THE THERMODYNAMIC CYCLE FOR pKa

Problem

A neutral acid dissociates in water according to HA → A⁻ + H⁺.

(a) Express its pKa through the gas-phase deprotonation free energy and the solvation free energies of the three species.
(b) Find the standard Gibbs energy of the gaseous proton.
(c) Determine how the result depends on the standard states and on the zero of electric potential.
(d) Derive the pKa relative to a reference acid HB, and compare the propagation of errors in the two routes.
(e) Evaluate both routes for a model of formic acid relative to acetic acid.

Premises and conventions

P1. The temperature T and the pressure on the liquid are fixed. Gibbs energies G and chemical potentials μ are per mole, and R = N_A k_B. Numbers refer to T = 298.15 K and are given in kcal/mol, with 1 cal = 4.184 J.

P2. The gas is an ideal mixture with Boltzmann statistics and classical translation. A species i has mass m_i and an internal partition function q_i, which sums over its electronic, vibrational and rotational states and over its conformers.

P3. All energies are measured from one zero: electrons and nuclei at rest at infinite separation. Nuclear spins are taken as uncoupled from the other motions, so each nucleus multiplies q_i by its spin degeneracy. The same nuclei stand on both sides of a reaction, so these factors cancel and are left out of every q_i. Rotational symmetry numbers are kept.

P4. The superscript ° marks the ideal gas at the pressure p° = 1 atm. The superscript * marks the concentration c* = 1 mol/L, in the gas or in solution.

P5. The solution is ideally dilute: the solutes do not interact with one another, their activity coefficients are 1, and the water has unit activity. A solute at molar concentration c_i then has

μ_aq(i) = G*_aq(i) + RT ln(c_i/c*),   (1)

where G*_aq(i) does not depend on concentration. The symbol H⁺(aq) denotes the excess proton however the water binds it, so water does not appear in the reaction equation.

P6. The solvation free energy is the change of Gibbs energy on transfer from the gas to the solution at the same molar concentration c in both phases:

ΔG*_solv(i) = μ_aq(i; c) − μ_gas(i; c).   (2)

It contains the whole effect of the solvent, electrostatic and non-electrostatic, including changes in the internal states of the solute. For an ion, μ includes the electrical energy, and one convention for the potential of the liquid relative to the gas is used for all ions.

Part (a). The cycle

Step 1. Chemical potential in the gas

For one particle of mass m on a line of length L, the classical translational partition function is L/h times the Gaussian integral of exp[−p_x²/(2m k_B T)] over all momenta p_x. That integral equals √(2π m k_B T), so the partition function is L/Λ, with the thermal wavelength

Λ = h/√(2π m k_B T).   (3)

In three dimensions, and with the internal states included, one particle in a volume V has the partition function qV/Λ³. For N indistinguishable particles P2 gives Q = (qV/Λ³)^N/N!. With Stirling's formula for large N, the Helmholtz energy is

−k_B T ln Q = −k_B T [N ln(qV/Λ³) − N ln N + N].

Its derivative with respect to N at fixed T and V is the chemical potential per particle, k_B T ln[NΛ³/(qV)]. Multiplying by N_A and putting N/V = N_A c gives

μ_gas(i) = RT ln(N_A c_i Λ_i³/q_i).   (4)

The partition functions of the components of an ideal mixture multiply, so (4) holds for each component. The ideal gas law gives the partial pressure p_i = c_i RT, that is, N_A c_i = p_i/(k_B T). At p_i = p°, equation (4) becomes the standard Gibbs energy

G°_gas(i) = RT ln[p°Λ_i³/(k_B T q_i)].   (5)

Subtracting (5) from (4) removes Λ_i and q_i:

μ_gas(i) = G°_gas(i) + RT ln(c_i RT/p°).   (6)

Step 2. Change of standard state in the gas

Put c_i = c* in (6). The Gibbs energy of the gas at c* exceeds that at p° by

δ = RT ln(c*RT/p°).   (7)

The same result follows from dG = V_m dp at fixed T. With the molar volume V_m = RT/p, the integral from p° to the pressure c*RT of a gas at concentration c* is RT ln(c*RT/p°).

At the stated temperature c*RT/p° = 24.465, which is the molar volume of the ideal gas at 1 atm expressed in L/mol. The change from p° to c* is therefore a compression, and δ is positive:

δ = RT ln 24.465 = 1.894 kcal/mol.

Equation (7) contains no property of the species, so each mole of gas particles contributes the same δ.

Step 3. Standard Gibbs energy of a solute

Write (6) as μ_gas(i) = G°_gas(i) + δ + RT ln(c_i/c*) and insert it, together with (1), into the definition (2). The two concentrations are equal, so the logarithms cancel. Hence ΔG*_solv(i) is independent of c, and

G*_aq(i) = G°_gas(i) + δ + ΔG*_solv(i).   (8)

To interpret the sign, let species i be in equilibrium between the two phases. Equating the two chemical potentials gives c_aq/c_gas = exp[−ΔG*_solv(i)/RT]. A negative solvation free energy thus means a higher concentration in the liquid than in the gas.

Step 4. Equilibrium in solution

Let the dissociation advance by dξ moles. At fixed temperature and pressure the Gibbs energy of the solution changes by

[μ_aq(A⁻) + μ_aq(H⁺) − μ_aq(HA)] dξ.

At equilibrium the Gibbs energy is a minimum, so the bracket vanishes. Define the standard reaction free energy and the dimensionless acid constant by

ΔG*_aq = G*_aq(A⁻) + G*_aq(H⁺) − G*_aq(HA),

Ka = c(A⁻) c(H⁺)/[c(HA) c*],   (9)

with equilibrium concentrations in Ka. Inserting (1) for each species turns the equilibrium condition into ΔG*_aq + RT ln Ka = 0. Since pKa = −log₁₀ Ka = −(ln Ka)/ln 10,

pKa = ΔG*_aq/g,   where g = RT ln 10.   (10)

Here g = 1.364 kcal/mol. A rise of ΔG*_aq by this amount raises the pKa by one unit and divides Ka by 10.

Step 5. Closing the cycle

Define the gas-phase deprotonation free energy at p° by

ΔG°_gas = G°_gas(A⁻) + G°_gas(H⁺) − G°_gas(HA).   (11)

The Gibbs energy is a state function, so ΔG*_aq may be summed along any path from dissolved HA to dissolved A⁻ and H⁺. Take the following five legs, each for one mole.

1. Move HA from the solution at c* to the gas at c*. By (2) the change is −ΔG*_solv(HA).
2. Expand gaseous HA from c* to p°. By (7) the change is −δ.
3. Dissociate HA in the gas, with each species at p°. By (11) the change is ΔG°_gas.
4. Compress gaseous A⁻ and gaseous H⁺ from p° to c*. There are two moles of particles, so the change is +2δ.
5. Move both ions from the gas at c* to the solution at c*. The change is ΔG*_solv(A⁻) + ΔG*_solv(H⁺).

The sum is

ΔG*_aq = ΔG°_gas + ΔG*_solv(A⁻) + ΔG*_solv(H⁺) − ΔG*_solv(HA) + δ.   (12)

Inserting (8) for each species into the definition of ΔG*_aq gives the same expression. The coefficient of δ is 2 − 1 = 1, the increase in the number of solute particles in the reaction. Combining (7), (10) and (12) gives the required result:

pKa = [ΔG°_gas + ΔG*_solv(A⁻) + ΔG*_solv(H⁺) − ΔG*_solv(HA) + RT ln(c*RT/p°)]/(RT ln 10).   (13)

It holds under P1 to P6, that is, for an ideal gas and an ideally dilute solution at one temperature. Leaving out the last term of the numerator would lower the pKa of every acid by δ/g = log₁₀(c*RT/p°) = 1.39 units.

Part (b). The gaseous proton

Step 6. Gibbs energy, entropy and enthalpy

The bare proton has no electrons, no vibrations and no molecular rotation. By P3 its energy at rest is zero and its spin factor is omitted, so q = 1. Equation (5), with the proton mass in Λ, gives

G°_gas(H⁺) = RT ln[p°Λ³/(k_B T)].   (14)

By (3), Λ³ is proportional to T^(−3/2), so the argument of the logarithm is proportional to T^(−5/2). Differentiation at fixed p° gives the Sackur–Tetrode entropy,

S° = −∂G°_gas(H⁺)/∂T = R {5/2 + ln[k_B T/(p°Λ³)]},   (15)

and the enthalpy is H° = G°_gas(H⁺) + TS° = (5/2)RT. Of this, (3/2)RT is the translational energy and RT is the product pV_m.

With Λ = 0.1007 nm the values are

H° = 1.481 kcal/mol,
S° = 26.01 cal/(mol K),
TS° = 7.756 kcal/mol,
G°_gas(H⁺) = H° − TS° = -6.274 kcal/mol.

It is useful to separate this term from the part of (11) that belongs to the acid. Define D(HA) = G°_gas(A⁻) − G°_gas(HA). By (3) and (5),

D(HA) = RT ln[q(HA)/q(A⁻)] + (3/2)RT ln[m(HA)/m(A⁻)],

ΔG°_gas = D(HA) + G°_gas(H⁺).   (16)

Because of the common energy zero, the ratio of the q's contains the difference of the ground-state energies, zero-point energies included. The pressure p° has cancelled from D.

Part (c). Dependence on the conventions

Step 7. The standard states

Replace p° by λp°, with λ > 0. By (14) and (16), ΔG°_gas rises by RT ln λ. By (7), δ falls by RT ln λ. The numerator of (13) is unchanged, so the pKa is independent of the standard pressure, provided that both terms use the same one.

For a standard pressure of 1 bar, G°_gas(H⁺) = -6.282 kcal/mol and δ = 1.902 kcal/mol. Their sum is -4.38 kcal/mol, as it is for 1 atm.

Replace instead c* by λc*. The solvation free energies are unchanged, because (2) is independent of c, while δ rises by RT ln λ. The pKa therefore rises by log₁₀ λ. This agrees with (9), in which Ka is divided by λ.

Finally, suppose that solvation is defined as transfer from the gas at p° to the solution at c*. By (8) each such free energy equals ΔG*_solv(i) + δ. The combination for A⁻ plus H⁺ minus HA then contains one δ already, and the last term of the numerator of (13) must be dropped.

Step 8. The zero of electric potential

Let the potential assigned to the liquid, relative to the gas, be raised by φ. The solvation free energy of a species with charge number z rises by zFφ, where F is the Faraday constant. In (13) the proton contributes +Fφ, the anion −Fφ and the neutral acid nothing. The pKa is unchanged: it depends on the two ionic values through their sum, which belongs to a neutral pair.

If the proton value is shifted and the anion value is not, in violation of P6, the pKa is displaced by Fφ/g. This is one unit for each 59.2 mV of mismatch.

Part (d). The exchange cycle

Step 9. Cancellation of the proton terms

Collect the terms of (13) into one part that belongs to the acid and one that does not:

W(HA) = D(HA) + ΔG*_solv(A⁻) − ΔG*_solv(HA),

G_H = G°_gas(H⁺) + δ + ΔG*_solv(H⁺).

By (8), G_H is the standard Gibbs energy of the dissolved proton. With (16), equation (13) becomes

pKa(HA) = [W(HA) + G_H]/g.   (17)

A neutral reference acid HB in the same solvent at the same temperature obeys (17) with the same G_H. Subtracting the two equations gives

pKa(HA) = pKa(HB) + ΔG_ex/(RT ln 10),   (18)

where ΔG_ex = W(HA) − W(HB). Written out,

ΔG_ex = [D(HA) − D(HB)] + ΔΔG_solv,

ΔΔG_solv = ΔG*_solv(A⁻) − ΔG*_solv(HA) − ΔG*_solv(B⁻) + ΔG*_solv(HB).   (19)

Neither G°_gas(H⁺) nor ΔG*_solv(H⁺) nor δ appears in (19). By (8), ΔG_ex is the standard free energy in solution of the exchange reaction

HA + B⁻ → A⁻ + HB.

The proton terms are absent because this reaction contains no free proton. The term δ is absent because there are two particles on each side. A shift φ of the potential also cancels, since A⁻ and B⁻ carry the same charge and enter with opposite signs.

The equilibrium constant of the exchange follows by dividing (9) for HA by (9) for HB, whereupon c(H⁺) and c* cancel:

K_ex = c(A⁻) c(HB)/[c(HA) c(B⁻)] = Ka(HA)/Ka(HB) = exp(−ΔG_ex/RT).   (20)

Equation (18) can also be read as a calibration. Solving (17) for the reference acid gives G_H = g pKa(HB) − W(HB), and inserting this into (17) for HA returns (18). The direct route (13) and the exchange route (18) therefore agree if and only if the direct route reproduces the pKa adopted for HB.

Step 10. Cancellation of group contributions

Let the acids be Y–COOH and Y′–COOH, and split each solvation free energy into an electrostatic and a non-electrostatic part. Equation (19) is linear, so each part contributes its own double difference. Suppose that the non-electrostatic part is a sum of a term u for the substituent and a term v for the group COOH or COO⁻. Its contribution to ΔΔG_solv is then

[u(Y) + v(COO⁻)] − [u(Y) + v(COOH)] − [u(Y′) + v(COO⁻)] + [u(Y′) + v(COOH)] = 0.

Under this additional premise, ΔΔG_solv equals the double difference of the electrostatic parts.

Step 11. Propagation of errors

Let W(HA), W(HB) and G_H carry the errors ε_A, ε_B and ε_H, and let the reference pKa carry the error r. Equations (17) and (18) are linear, so the error in pKa(HA) is

(ε_A + ε_H)/g   on the direct route,

r + (ε_A − ε_B)/g   on the exchange route.

An error common to both acids thus drops out of the exchange route.

Now treat the errors as random variables of zero mean. Let ε_A and ε_B have the same standard deviation σ and the correlation coefficient ρ. Let ε_H and r have the standard deviations σ_H and σ_r and be uncorrelated with the other errors. The variance of ε_A − ε_B is σ² + σ² − 2ρσ², so the variances of the pKa are

s²(direct) = (σ² + σ_H²)/g²,

s²(exchange) = σ_r² + 2σ²(1 − ρ)/g².   (21)

Multiplying both by g² and subtracting shows that the exchange route has the smaller variance when

g²σ_r² + σ²(1 − 2ρ) < σ_H².   (22)

Part (e). Numerical illustration

Step 12. The model

Let HA be a model of formic acid, HCOOH, and HB a model of acetic acid, CH₃COOH. All of the following inputs are assumed round parameters, so the results belong to the model and are not data on the real acids.

Formic acid model, assumed values in kcal/mol:
D(HA) = 344, ΔG*_solv(HA) = −7.0, ΔG*_solv(A⁻) = −76.

Acetic acid model, assumed values in kcal/mol:
D(HB) = 347, ΔG*_solv(HB) = −6.5, ΔG*_solv(B⁻) = −77.

For the direct route assume ΔG*_solv(H⁺) = −265 kcal/mol, in the same potential convention as the anions. For the exchange route assume the reference value pKa(HB) = 4.8. For the errors assume σ = 2 kcal/mol, σ_H = 2 kcal/mol, ρ = 0.9 and σ_r = 0.1.

Step 13. Direct route

For the formic acid model, (16) gives ΔG°_gas = 337.73 kcal/mol. The three solvation terms of (12) add up to -334.00 kcal/mol. Hence

ΔG*_aq = 337.73 + (-334.00) + 1.89 = 5.62 kcal/mol,

and division by g gives pKa(HA) = 4.12.

For the acetic acid model the same steps give

ΔG*_aq = 340.73 + (-335.50) + 1.89 = 7.12 kcal/mol,

and pKa(HB) = 5.22. By (21), each of these values has a standard deviation of 2.1 units.

Step 14. Exchange route

The two parts of (19) are

D(HA) − D(HB) = -3.00 kcal/mol,

ΔΔG_solv = 1.50 kcal/mol.

The gas-phase part is negative and favours the transfer of the proton from the formic acid model to the acetate model. The solvation part is positive and cancels half of it. Their sum is ΔG_ex = -1.50 kcal/mol, so

pKa(HA) − pKa(HB) = ΔG_ex/g = -1.10.

This equals the difference of the two direct values, as Step 9 requires. By (20), K_ex = 12.6. In an ideally dilute solution that contains both model acids, the ratio of anion to undissociated acid is therefore 12.6 times as large for HA as for HB, whatever the pH.

The direct value for HB lies 0.42 units above the assumed reference value. Calibrating on the reference is equivalent to replacing the proton solvation free energy by -265.57 kcal/mol, which lowers both direct values by that number of units and leaves their difference unchanged. The assumed errors satisfy (22), and (21) gives the exchange route a standard deviation of 0.66 units.

The correlation coefficient ρ is varied in the plot of the two standard deviations from (21), with σ = 2 kcal/mol and σ_r = 0.1 held fixed. For uncorrelated errors the exchange route is about as uncertain as the direct route with σ_H = 2 kcal/mol, but its standard deviation falls to σ_r as ρ approaches 1, while that of the direct route stays constant. Even if the proton terms were exact (σ_H = 0), the exchange route would have the smaller standard deviation for ρ above 0.50, in accordance with (22).

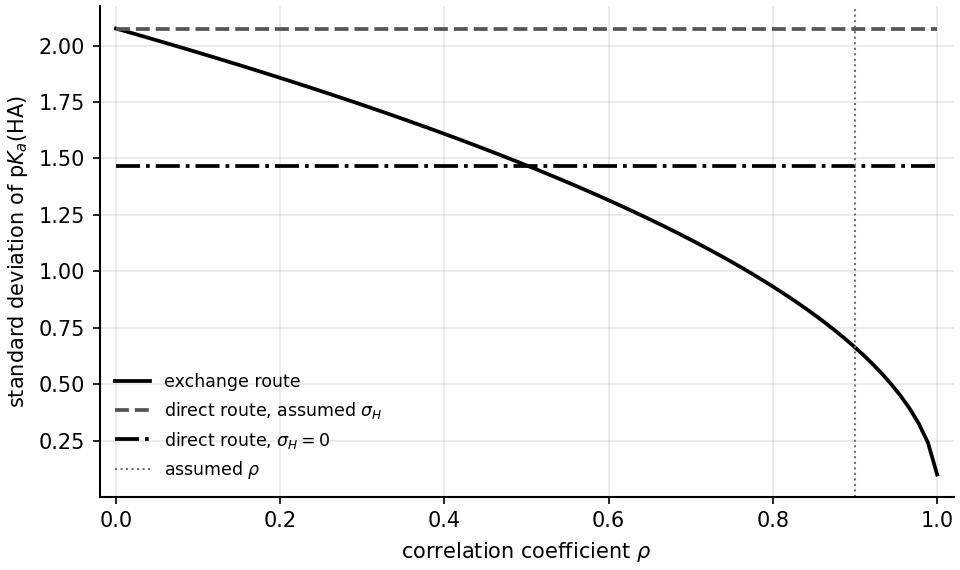

By (18), the formic acid model, referred to the acetic acid model, has

pKa(HA) = 4.8 + (-1.10) = 3.70.